# Force and pressure of a hydrogen atom on a hard wall

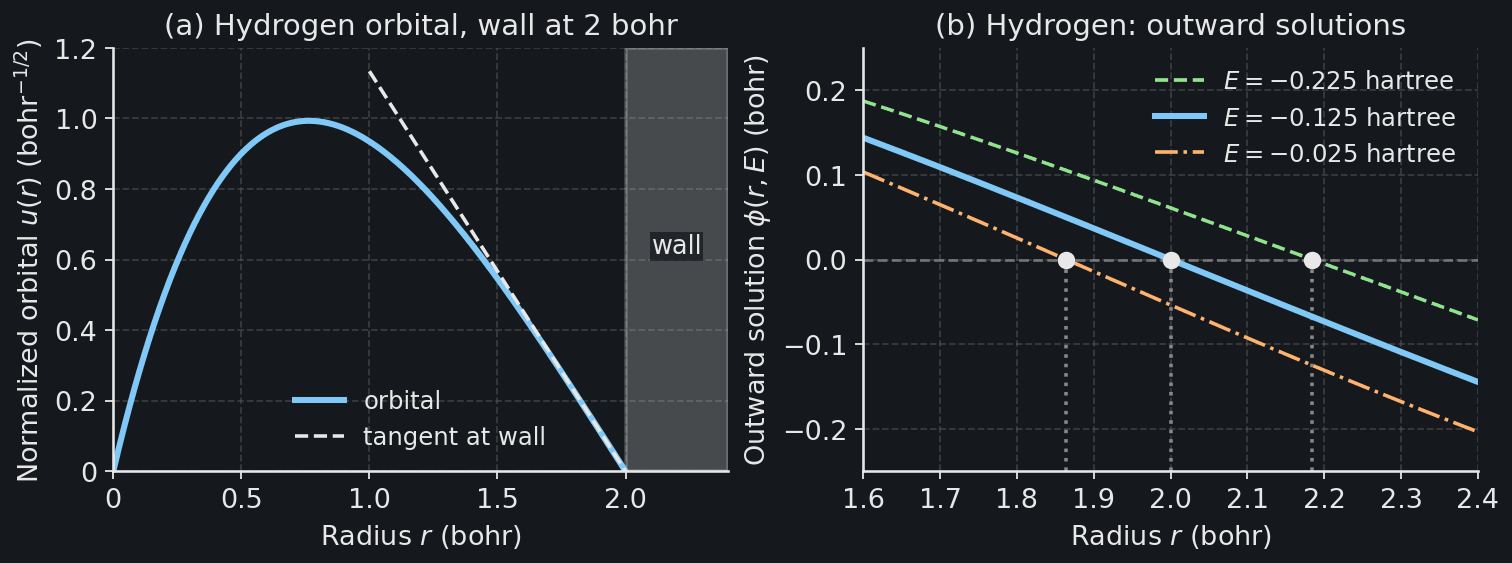

**Figure 1.** Hydrogen in an impenetrable sphere centred on the nucleus, lowest s level, from exact solutions of the radial equation. (a) Normalized orbital $u(r)$, equal to $r$ times the radial function, for a wall at 2 bohr (blue), with its tangent at the wall (white, dashed). (b) Solutions $\phi(r,E)$ started at the nucleus and continued outward at three fixed energies, without a wall. White points mark their zeros.

The force on the wall can be obtained from the orbital's slope there. Where $u$ vanishes, the momentum flux reaching the wall is $u'^2/2$ in atomic units, so the level energy $E$ changes with the wall radius $r_c$ as

$$F=-\frac{dE}{dr_c}=\frac{u'(r_c)^2}{2}.$$

The dashed tangent in Fig. 1a spans exactly 1 bohr, so the height of its upper end gives $|u'(r_c)|$ directly. Half the square of that height is $F\approx0.64$ hartree/bohr.

Figure 1b provides a check that uses no slope. A wall placed at a white point leaves that solution intact, so each point pairs a wall radius with its level. The outer two points differ by 0.2 hartree; dividing this by their horizontal separation gives a mean force of about 0.6 hartree/bohr, in agreement with the tangent. The middle point does not lie halfway between them. Equal energy steps move the wall by unequal distances, and the shorter step, on the left, shows that the force grows as the sphere shrinks.

Spread over the sphere's area, $4\pi r_c^2\approx50.3$ bohr², the force from Fig. 1a corresponds to a pressure of 0.0127 hartree/bohr³. With 1 hartree/bohr³ ≈ 29 400 GPa, this is about 370 GPa, close to the pressure at the centre of the Earth, exerted here by a single electron.